\section*{Jump-length spectrum from the dephasing rate of quasi-elastic scattering}

\textbf{Question.} An adsorbate hops between the sites of a surface lattice. Derive the decay rate $\alpha(Q)$ of its intermediate scattering function along one azimuth, find the limit at small $Q$, and invert $\alpha(Q)$ to obtain the rate of jumps of each length. Apply the result to a model of H on Pt(111).

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item[(P1)] The adsorbates occupy equivalent sites of a two-dimensional Bravais lattice. The motion is classical, jumps take no time, and between jumps a particle is at its site.
\item[(P2)] The jumps form a stationary Markov process. A jump through the lattice vector $\mathbf R$ has the rate $\gamma(\mathbf R)=\gamma(-\mathbf R)$, the same from every site.
\item[(P3)] The layer is dilute, in the sense that the particles move independently. In equilibrium each is distributed uniformly over the sites.
\item[(P4)] The probe is scattered once, by identical point particles. The signal is then proportional to the correlation function of the particle density at the wave-vector transfer $\mathbf Q=Q\,\mathbf e$, where $\mathbf e$ is a unit vector in the surface.
\item[(P5)] The azimuth $\mathbf e$ is such that the sites project onto the positions $x=la$, where $l$ runs through all integers and $a$ is the projected spacing.
\end{enumerate}

The total rate of jumps of $n$ projected spacings, both directions counted, and the sum of these rates are
\begin{equation}
G_n=\sum_{\mathbf R:\;|\mathbf e\cdot\mathbf R|=na}\gamma(\mathbf R)\quad(n\ge1),\qquad G=\sum_{n\ge1}G_n .
\label{eq:rates}
\end{equation}
By (P2) each direction has the rate $G_n/2$. Jumps perpendicular to $\mathbf e$ leave $x$ unchanged and do not enter $G$. Since the rates are the same from every site, the projected index $l$ is itself a Markov process. We require $\sum_n n^2G_n$ to be finite, which makes $G$ finite too.

\subsection*{2. Reduction to one particle}

For $M$ particles with coordinates $x_j(t)$, the intermediate scattering function is defined by
\begin{equation}
I(Q,t)=\frac1M\sum_{j,j'}\left\langle e^{-iQx_j(t)}\,e^{iQx_{j'}(0)}\right\rangle .
\end{equation}
Take a periodic cell of $L$ projected positions, so that $Q$ is a multiple of $2\pi/(La)$, and let $L\to\infty$ afterwards. By (P3) each term with $j\ne j'$ factorises into two averages of the form
\begin{equation}
\left\langle e^{-iQx}\right\rangle=\frac1L\sum_{l=0}^{L-1}e^{-iQla}.
\end{equation}
This geometric sum vanishes unless $Qa$ is a multiple of $2\pi$. At those Bragg points the cross terms are independent of time, and we subtract them from $I$ as elastic scattering. The $M$ terms with $j=j'$ are equal, so
\begin{equation}
I(Q,t)=\sum_{l=-\infty}^{\infty}P_l(t)\,e^{-iQla},
\label{eq:isf}
\end{equation}
where $P_l(t)$ is the probability of a displacement $la$ in the time $t\ge0$, with $P_l(0)=\delta_{l0}$.

\subsection*{3. The dephasing rate}

Position $l$ gains probability from $l-n$ and from $l+n$, each at the rate $G_n/2$, and loses it at the rate $G_n$. The master equation is therefore
\begin{equation}
\frac{dP_l}{dt}=\sum_{n\ge1}\frac{G_n}{2}\left(P_{l-n}+P_{l+n}-2P_l\right).
\end{equation}
Multiply by $e^{-iQla}$ and sum over $l$. The double sum converges absolutely because $\sum_lP_l=1$ and $G$ is finite, so the order of summation may be exchanged. Shifting the index gives $\sum_lP_{l\mp n}e^{-iQla}=e^{\mp inQa}I$, and hence
\begin{equation}
\frac{\partial I}{\partial t}=\sum_{n\ge1}\frac{G_n}{2}\left(e^{-inQa}+e^{inQa}-2\right)I=-\alpha(Q)\,I .
\end{equation}
With $1-\cos u=2\sin^2(u/2)$ the rate is
\begin{equation}
\boxed{\;\alpha(Q)=\sum_{n\ge1}G_n\left(1-\cos nQa\right)=2\sum_{n\ge1}G_n\sin^2\frac{nQa}{2}\;}
\label{eq:alpha}
\end{equation}
Equation \eqref{eq:isf} gives $I(Q,0)=1$, and stationarity gives $I(Q,-t)=I(Q,t)^*$. Thus
\begin{equation}
I(Q,t)=e^{-\alpha(Q)|t|}.
\label{eq:decay}
\end{equation}
For $\alpha>0$ the spectrum in the energy transfer $\hbar\omega$ is the Lorentzian
\begin{equation}
S(Q,\omega)=\frac1{2\pi}\int_{-\infty}^{\infty}I(Q,t)\,e^{i\omega t}\,dt=\frac1\pi\,\frac{\alpha}{\alpha^2+\omega^2},
\end{equation}
whose full width at half maximum in energy is $\Delta E=2\hbar\alpha$.

The decay at fixed $Q$ is a single exponential however many jump lengths contribute, so the lengths have to be found from the dependence on $Q$. By \eqref{eq:alpha}, $\alpha$ is even and has the period $2\pi/a$, and the interval $0\le Q\le\pi/a$ determines it. At the end of this interval the jumps with even $n$ drop out:
\begin{equation}
\alpha(\pi/a)=2\sum_{n\ \mathrm{odd}}G_n .
\label{eq:edge}
\end{equation}

\subsection*{4. The limit of small $Q$}

Each term of $\alpha/Q^2$ tends to $n^2a^2G_n/2$ as $Q\to0$. It is also bounded by that value, since $\sin^2u\le u^2$. These bounds have a finite sum, so dominated convergence allows the limit to be taken term by term:
\begin{equation}
\lim_{Q\to0}\frac{\alpha(Q)}{Q^2}=D,\qquad D=\frac{a^2}{2}\sum_{n\ge1}n^2G_n .
\label{eq:D}
\end{equation}
To identify $D$, differentiate \eqref{eq:isf} and \eqref{eq:decay} twice at $Q=0$, using $\alpha(0)=\alpha'(0)=0$ and $\alpha''(0)=2D$:
\begin{equation}
\left\langle[x(t)-x(0)]^2\right\rangle=-\left.\frac{\partial^2I}{\partial Q^2}\right|_{Q=0}=2Dt .
\end{equation}
Thus $D$ is the tracer diffusion coefficient along $\mathbf e$. The limit $\alpha\to DQ^2$ fixes the second moment of the rates and leaves the individual $G_n$ undetermined.

\subsection*{5. Inversion}

Write \eqref{eq:alpha} as the cosine series $\alpha=G-\sum_nG_n\cos nQa$. It converges uniformly by the Weierstrass test, because $G$ is finite, and may be integrated term by term. For integers $n,m\ge1$,
\begin{equation}
\int_0^{\pi/a}\cos mQa\,dQ=0,\qquad
\int_0^{\pi/a}\cos nQa\,\cos mQa\,dQ=\frac{\pi}{2a}\,\delta_{nm}.
\end{equation}
Integrating the series once with the weight $\cos mQa$ and once with the weight 1 gives the jump-length spectrum and its sum:
\begin{equation}
\boxed{\;G_m=-\frac{2a}{\pi}\int_0^{\pi/a}\alpha(Q)\cos mQa\,dQ,\qquad
G=\frac a\pi\int_0^{\pi/a}\alpha(Q)\,dQ\;}
\label{eq:inverse}
\end{equation}
Under (P1)--(P5), therefore, $\alpha(Q)$ determines the projected rates uniquely. The fraction of projected jumps that have the length $ma$ is $G_m/G$. Since rates cannot be negative, a curve $\alpha(Q)$ for which \eqref{eq:inverse} gives some $G_m<0$ is incompatible with the premises.

\subsection*{6. Inversion from a finite set of readings}

Let $\alpha_k$ be the rate at $Q_k=q_k/a$, where $q_k=k\pi/N$ and $k=0,\dots,N$, with $\alpha_0=0$. Define the weights $w_0=w_N=1/2$ and $w_k=1$ otherwise. For an integer $p$, pairing the terms $k$ and $2N-k$ of a geometric sum shows that
\begin{equation}
C(p)\equiv\sum_{k=0}^{N}w_k\cos pq_k=\frac12\sum_{k=0}^{2N-1}e^{i\pi pk/N}
=\begin{cases}N,&p\equiv0\pmod{2N},\\0,&\text{otherwise.}\end{cases}
\end{equation}
The trapezoidal rule applied to \eqref{eq:inverse}, with an extra factor $w_m$, defines
\begin{equation}
\hat G_m=-\frac{2w_m}{N}\sum_{k=0}^{N}w_k\,\alpha_k\cos mq_k,\qquad1\le m\le N .
\label{eq:discrete}
\end{equation}
Insert the cosine series. The constant term drops out because $C(m)=0$, and the product formula for cosines gives
\begin{equation}
\hat G_m=\frac{w_m}{N}\sum_{n\ge1}G_n\left[C(n-m)+C(n+m)\right]=\sum_{n\equiv\pm m\ (\mathrm{mod}\ 2N)}G_n .
\end{equation}
Each $n$ is counted once in the last sum: for $m=N$ the two congruences coincide, and $w_N=1/2$ cancels the doubling. Hence $\hat G_m=G_m$ if no jump exceeds $N$ spacings. A longer jump is assigned to a shorter length, or is missed if $n$ is a multiple of $2N$.

Suppose that $\alpha_1,\dots,\alpha_N$ have independent errors of standard deviation $\sigma$. We have $\sum_{k=0}^Nw_k\cos^2mq_k=[C(0)+C(2m)]/2=N/(2w_m)$. Omitting $k=0$ subtracts $1/2$, and replacing $w_N$ by $w_N^2$ subtracts $1/4$. The variance of $\hat G_m$ is therefore
\begin{equation}
\sigma_m^2=\left(\frac{2w_m\sigma}{N}\right)^2\sum_{k=1}^Nw_k^2\cos^2mq_k
=\frac{2w_m}{N}\left(1-\frac{3w_m}{2N}\right)\sigma^2 .
\label{eq:error}
\end{equation}

\subsection*{7. Projection of a triangular lattice}

Let the sites form a triangular lattice with nearest-neighbour distance $d$, and let the jumps run along the close-packed rows. Jumps of length $md$ have the total rate $\Gamma_m$, or $\Gamma_m/6$ in each of the six directions.

Choose $\mathbf e$ perpendicular to one row. Two of the six jumps project to zero, two to $+m\sqrt3\,d/2$ and two to $-m\sqrt3\,d/2$. Equations \eqref{eq:rates} and \eqref{eq:D} give
\begin{equation}
a=\frac{\sqrt3}{2}\,d,\qquad G_m=\frac23\,\Gamma_m,\qquad D=\frac{d^2}{4}\sum_{m\ge1}m^2\Gamma_m .
\label{eq:tri}
\end{equation}
With $\mathbf e$ along a row instead, the spacing is $d/2$. Four jumps then project to $m$ spacings and two to $2m$ spacings, so nearest-neighbour jumps alone produce $G_2=G_1/2$. We use the perpendicular azimuth, on which each $G_m$ belongs to a single jump length.

\subsection*{8. Numerical illustration: a model of H on Pt(111)}

Model the H sites on Pt(111) as the triangular lattice of Section 7, with an assumed spacing $d=0.28$~nm. Assume that the jumps run along the rows and span at most four sites, and take $N=4$. The projected spacing is $a=0.242$~nm. The readings below are made up for the exercise, each with $\sigma=2\ \mathrm{ns^{-1}}$, so the results describe the model and are not measured properties of H on platinum.

\begin{center}
\begin{tabular}{cccc}
$k$ & $Q_ka$ & $Q_k$ ($\mathrm{nm^{-1}}$) & $\alpha_k$ ($\mathrm{ns^{-1}}$)\\
\hline
1 & $\pi/4$ & 3.24 & 33\\
2 & $\pi/2$ & 6.48 & 68\\
3 & $3\pi/4$ & 9.72 & 83\\
4 & $\pi$ & 13.0 & 88\\
\end{tabular}
\end{center}

The last reading corresponds to a line width $\Delta E=0.116$~meV. For $N=4$, equation \eqref{eq:discrete} becomes
\begin{equation}
\begin{aligned}
G_1&=\frac{\alpha_4}{4}+\frac{\alpha_3-\alpha_1}{2\sqrt2}, &\qquad G_2&=\frac{\alpha_2}{2}-\frac{\alpha_4}{4},\\
G_3&=\frac{\alpha_4}{4}-\frac{\alpha_3-\alpha_1}{2\sqrt2}, &\qquad G_4&=\frac{\alpha_1-\alpha_2+\alpha_3}{4}-\frac{\alpha_4}{8}.
\end{aligned}
\label{eq:four}
\end{equation}
Together with \eqref{eq:error} and \eqref{eq:tri} this gives the spectrum:

\begin{center}
\begin{tabular}{ccccc}
$m$ & $G_m$ ($\mathrm{ns^{-1}}$) & $\sigma_m$ ($\mathrm{ns^{-1}}$) & $G_m/G$ (\%) & $\Gamma_m$ ($\mathrm{ns^{-1}}$)\\
\hline
1 & 39.7 & 1.1 & 69.6 & 59.5\\
2 & 12.0 & 1.1 & 21.1 & 18.0\\
3 & 4.3 & 1.1 & 7.6 & 6.5\\
4 & 1.0 & 0.9 & 1.8 & 1.5\\
\end{tabular}
\end{center}

All four rates are positive. The first three each exceed three standard deviations, whereas $G_4$ lies within two standard deviations of zero. The total projected rate is $G=57.0\ \mathrm{ns^{-1}}$. The mean residence time on a site, with the jumps perpendicular to $\mathbf e$ included, is $1/\sum_m\Gamma_m=2/(3G)=11.7$~ps.

Inserting \eqref{eq:four} in \eqref{eq:D} expresses the diffusion coefficient through the readings:
\begin{equation}
D=\frac{a^2}{2}\left[(4+2\sqrt2)\,\alpha_1-2\alpha_2+(4-2\sqrt2)\,\alpha_3-\frac{\alpha_4}{2}\right].
\end{equation}
Adding the four independent errors in quadrature gives
\begin{equation}
D=\left(4.2\pm0.4\right)\ \mathrm{nm^2\,ns^{-1}} .
\end{equation}
Jumps longer than one site make up 30\,\% of all jumps, but through the weight $n^2$ they supply 72\,\% of $D$. If the reading at $Q=\pi/a$ were attributed to single jumps alone, \eqref{eq:edge} and \eqref{eq:D} would give $a^2\alpha_4/4=1.3\ \mathrm{nm^2\,ns^{-1}}$, smaller than the value from the full spectrum by a factor of 3.2.

The plot below shows $\alpha(Q)$ from \eqref{eq:alpha} with the four recovered rates and $a=0.242$~nm, a curve that passes through the readings by construction. The jumps with $n\ge2$ supply most of $\alpha$ at small $Q$, where $D$ is determined, but little at $Q=\pi/a$, where the even lengths drop out. The single-jump model $\alpha_4\sin^2(Qa/2)$, matched to the last reading, therefore rises more slowly from the origin and falls below the other three readings.

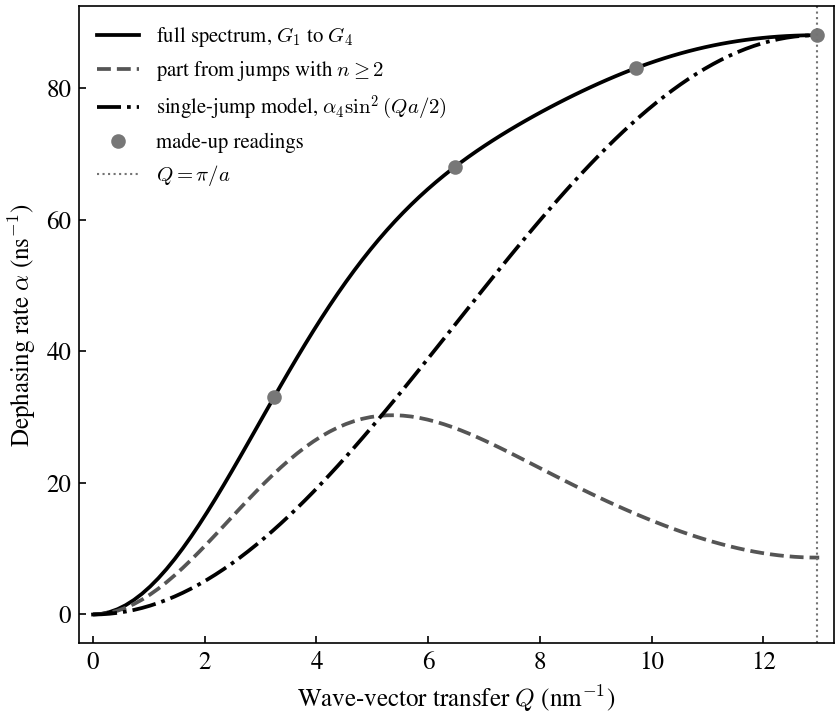

